# Failure criterion and apparent activation energy: what if $b$ is not proportional to $T$?

At constant gate bias and temperature $T$, let the threshold shift of a thin-film transistor follow a stretched exponential,

$$\Delta V(t)=\Delta V_\infty\left[1-e^{-(t/\tau)^b}\right],\qquad \tau=\frac{1}{\nu}\,e^{E/kT}.$$

Here $\Delta V_\infty$ is the full shift, $k$ is the Boltzmann constant, and $E$ and $\nu$ do not depend on temperature. The transistor fails when the shift reaches a fixed fraction $f$ of $\Delta V_\infty$, with $0<f<1$. This page examines one further premise, $b=T/T_0$ with constant $T_0$: a plot of $b$ against $T$ is a straight line through the origin.

## Where the assumption enters

Setting $\Delta V=f\,\Delta V_\infty$ gives $(t_f/\tau)^b=-\ln(1-f)$. With the abbreviation $L=-\ln(1-f)$,

$$\ln t_f=-\ln\nu+\frac{E}{kT}+\frac{\ln L}{b}.$$

Up to here $b$ may be any positive function of temperature. Now insert $b=T/T_0$. The last term becomes $(T_0/T)\ln L$, which has the same $1/T$ dependence as the barrier term. The two merge:

$$t_f=\frac{1}{\nu}\,e^{E_f/kT},\qquad E_f=E+kT_0\ln L.$$

The failure time is therefore Arrhenius for every $f$, with an energy that depends on the criterion. For $f<1-1/e$ we have $L<1$, and $E_f$ lies below $E$. At $f=1-1/e$ the two energies coincide.

## Dropping it: a line that misses the origin

Keep the straight line but give it an offset $c$:

$$b=\frac{T}{T_0}-c,\qquad T>cT_0.$$

$T_0$ is still the inverse slope of $b$ against $T$, and it is held fixed while $c$ is switched on. With $x=cT_0/T$,

$$\frac1b=\frac{T_0}{T}\,\frac{1}{1-x}.$$

Since $x$ depends on temperature, $\ln t_f$ is no longer linear in $1/T$ unless $\ln L=0$. The apparent energy must then be defined as a local slope at fixed $f$:

$$E_a(T)=\frac{\partial\ln t_f}{\partial(1/kT)}.$$

From $\partial T/\partial(1/kT)=-kT^2$ and $\partial(1/b)/\partial T=-1/(T_0b^2)$ it follows that

$$E_a=E+\frac{kT^2}{T_0b^2}\ln L=E+\frac{kT_0\ln L}{(1-x)^2}.$$

For $|x|<1$ the factor expands as $1+2x+3x^2+\dots$, so the first correction to $E_f$ is

$$\boxed{\delta E=2kT_0\,x\ln L=\frac{2c\,kT_0^2}{T}\ln L}$$

For positive $c$ it has the sign of $\ln L$: it moves $E_a$ further from $E$, in the direction in which the criterion had already moved it.

## Size for the gate-driver transistor

The transistor may reach $f=$ 0.5 at 85 °C, that is, at $T=$ 358.15 K. We treat it as a model device with assumed parameters $E=$ 1.0 eV, $\nu=$ 10⁶ s$^{-1}$, $T_0=$ 600 K and $c=$ 0.05. The numbers below belong to this model.

The proportional law gives $b=$ 0.597; the offset lowers it to 0.547. The expansion parameter is $x=$ 0.0838.

| Contribution to the apparent energy | Value (meV) |
|---|---|
| Criterion term $kT_0\ln L$ | −19.0 |
| First correction $\delta E$ | −3.17 |
| Correction with all orders in $x$ | −3.62 |

The proportional law gives $E_f=$ 0.9810 eV, and the full formula with offset gives $E_a=$ 0.9774 eV. The complete correction is 0.37 % of $E_f$, but 19.1 % of the criterion term. Which percentage matters depends on the question: the first concerns the total energy, the second its dependence on the criterion.

## Do not convert $\delta E$ directly into a lifetime

It is tempting to multiply the old lifetime by $e^{\delta E/kT}$. That counts the correction twice. Expanding $\ln t_f$ itself to first order in $c$ gives

$$\delta\ln t_f=c\left(\frac{T_0}{T}\right)^2\ln L=\frac{\delta E}{2kT}.$$

The factor 2 arises because this term varies as $1/T^2$, and differentiating with respect to $1/T$ brings down the exponent. The tangent to the Arrhenius plot therefore changes its intercept as well as its slope. The intercept changes by $-\delta E/2kT$ and cancels half of the slope's contribution at the temperature of tangency.

In the model device, $\delta\ln t_f=$ −0.0514. Without expansion, the failure time falls from 739 days to 698 days, a reduction of 5.5 %.

## State what is held fixed

The correction above compares two lines of equal slope. Suppose instead that $b$ is known at one temperature $T_m$, with value $b_m$, and both lines must pass through that point. The proportional law then has $T_0=T_m/b_m$, whereas the line with offset has $T_0=T_m/(b_m+c)$. Substituting these into the two energy formulas gives, at $T_m$,

$$E_a=E+\frac{kT_m\ln L}{b_m}\left(1+\frac{c}{b_m}\right).$$

The correction is now linear in $c$ without any expansion, and $t_f$ at $T_m$ does not change at all, because $b$ there is the same for both lines. If $b_m$ is set to the proportional-law value at 85 °C, the energy correction is −1.59 meV, half of the first-order value in the table. A quoted correction therefore needs its comparison stated: equal slope or equal $b$.

## A check that does not need $E$

Return to the line with fixed $T_0$ and compare two criteria, $f_1$ and $f_2$, at the same temperature. The barrier cancels from the difference of their apparent energies:

$$E_a(f_1)-E_a(f_2)=\frac{kT_0}{(1-x)^2}\,\ln\frac{L_1}{L_2}.$$

Someone who analyses this difference with the proportional law obtains not $T_0$ but

$$T_0^{\rm app}=\frac{T_0}{(1-x)^2}.$$

For the model device at 85 °C this is 715 K, against the assumed 600 K. The same value results from any pair of different criteria, as these entries illustrate:

| $f$ | $kT_0\ln L$ (meV) | With offset, all orders (meV) |
|---|---|---|
| 0.1 | −116 | −139 |
| 0.5 | −19.0 | −22.6 |
| 0.9 | 43.1 | 51.4 |

The offset stretches the whole criterion dependence by one common factor. Differences of apparent energy at a single temperature therefore cannot by themselves reveal $c$. Comparing $T_0^{\rm app}$ with the inverse slope of $b$ against $T$ can: within this model the two agree if $c=0$, and for $0<cT_0<T$ the first is larger.

Giving the line for $b$ an offset at fixed $T_0$ multiplies the criterion term $kT_0\ln L$ by $1/(1-x)^2$. The figure shows this term against $f$ for the model device at 85 °C with $T_0=$ 600 K, once for the proportional law and once for $c=$ 0.05. The curves cross at zero where $f=1-1/e$, and on either side the offset moves the apparent energy further from $E$.

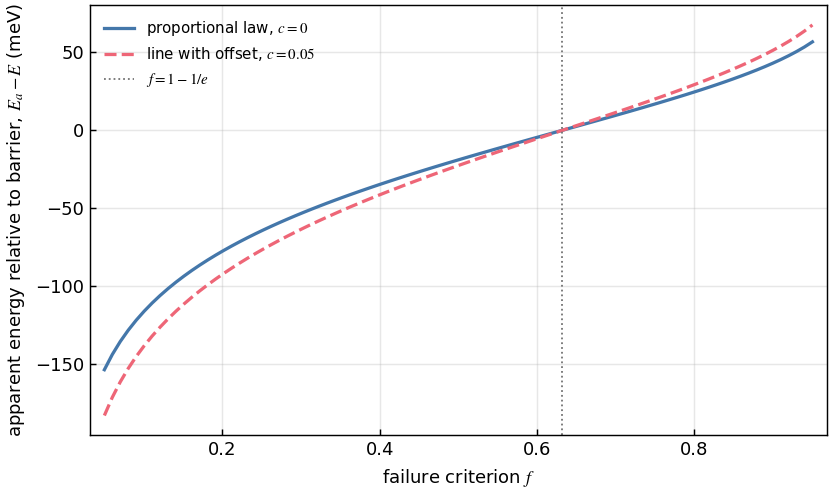

